\section{Constant diffusivity and the slope of a diffused acid edge}

Let the acid concentration be $h(x,t)=h_0u(x,t)$, with $u\to0$ as $x\to-\infty$ and $u\to1$ as $x\to+\infty$. The edge is isolated and uniform through the resist depth, and acid is neither created nor lost during the bake. The initial profile is
\begin{equation}
u(x,0)=\frac12\left[1+\operatorname{erf}\!\left(\frac{x}{\sqrt2\,s_0}\right)\right],\qquad s_0>0 .
\end{equation}

\subsection*{Where the assumption enters}

Fick's law with diffusivity $D(u)$ gives $\partial_tu=\partial_x[D(u)\,\partial_xu]$. Differentiation shows that the slope $g=\partial_xu$ obeys
\begin{equation}
\partial_t g=\partial_x^2\,[D(u)\,g].
\end{equation}
If $D(u)=D_0$ is constant, it can be taken outside the derivatives. The slope then obeys the linear diffusion equation, whose solution is the initial Gaussian of variance $s_0^2$ convolved with a Gaussian of variance $2D_0t$. The variances add, so the edge keeps its error-function form, and its maximum slope is
\begin{equation}
S_0=\frac{h_0}{\sqrt{2\pi\,(s_0^2+2D_0t)}} .
\end{equation}

\subsection*{The first correction}

Now let the diffusivity depend weakly on the acid concentration,
\begin{equation}
D(u)=D_0(1+\beta u),\qquad |\beta|\ll1,
\end{equation}
where $D_0$ is the value in acid-free resist. Expanding about the half-level $u=\tfrac12$ gives
\begin{equation}
D(u)=D_m\left[1+\varepsilon\left(u-\tfrac12\right)\right],\quad
D_m=D_0\left(1+\tfrac{\beta}{2}\right),\quad
\varepsilon=\frac{\beta}{1+\beta/2}.
\end{equation}
Write $u=u_0+\varepsilon u_1+O(\varepsilon^2)$, where $u_0$ is the error-function solution for the constant diffusivity $D_m$. The first-order terms give
\begin{equation}
\partial_tu_1=D_m\,\partial_x^2u_1+\frac{D_m}{2}\,\partial_x^2\left(u_0-\tfrac12\right)^2,\qquad u_1(x,0)=0 .
\end{equation}
Since $u_0-\tfrac12$ is odd in $x$, the source is even. The bounded solution $u_1$ is unique, hence also even, and $\partial_xu_1=0$ at $x=0$.

The term $\varepsilon\,\partial_xu_1$ can shift the position of the steepest point by an amount of order $\varepsilon$. Because $\partial_xu_0$ is stationary at $x=0$, this shift changes the maximum slope at order $\varepsilon^2$. To first order, therefore, the quadrature law survives with the diffusivity taken at the half-level:
\begin{equation}
S=\frac{h_0}{\sqrt{2\pi\,(s_0^2+2D_mt)}}+O(\beta^2).
\end{equation}
With $\sigma^2=2D_0t$, expansion in $\beta$ yields
\begin{equation}
\frac{S}{S_0}=1-\frac{\beta}{4}\,\frac{\sigma^2}{s_0^2+\sigma^2}+O(\beta^2).
\end{equation}

\subsection*{Size in a thick implant resist}

Consider a model of a thick implant resist exposed at 248 nm, with acid diffusion length $\sigma=\sqrt{2D_0t}=40$ nm. Assume an initial width $s_0=30$ nm and a coefficient $\beta=0.4$. The constant-diffusivity law gives a total width $\sqrt{s_0^2+\sigma^2}=50$ nm and a maximum slope of 0.798\% of $h_0$ per nanometre.

The first-order term lowers this slope by 6.40\%, to 0.747\% of $h_0$ per nanometre. Reversing the sign of $\beta$ at fixed $D_0$ reverses the first-order change.

The expansion of the half-level quadrature law in $\beta$ is plotted to first order as the ratio $S/S_0$ against the diffusion length $\sigma$, with $s_0=30$ nm and $\beta=\pm0.4$ held fixed. The two curves leave the constant-diffusivity value symmetrically as $\sigma$ grows, then flatten once diffusion dominates the initial width, where the relative change approaches $|\beta|/4$.

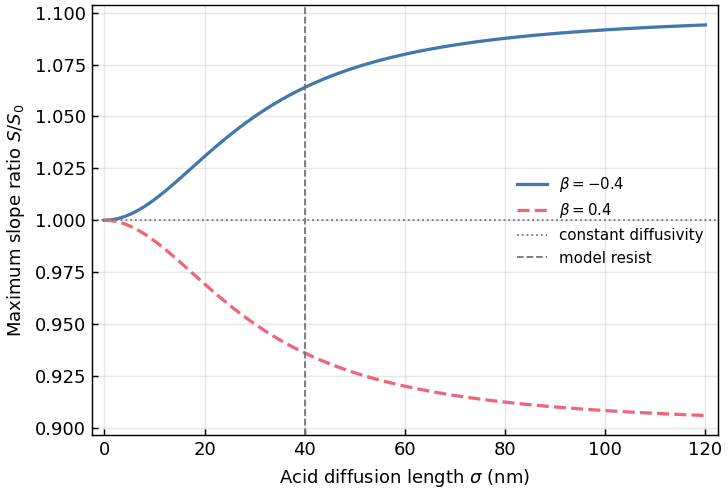

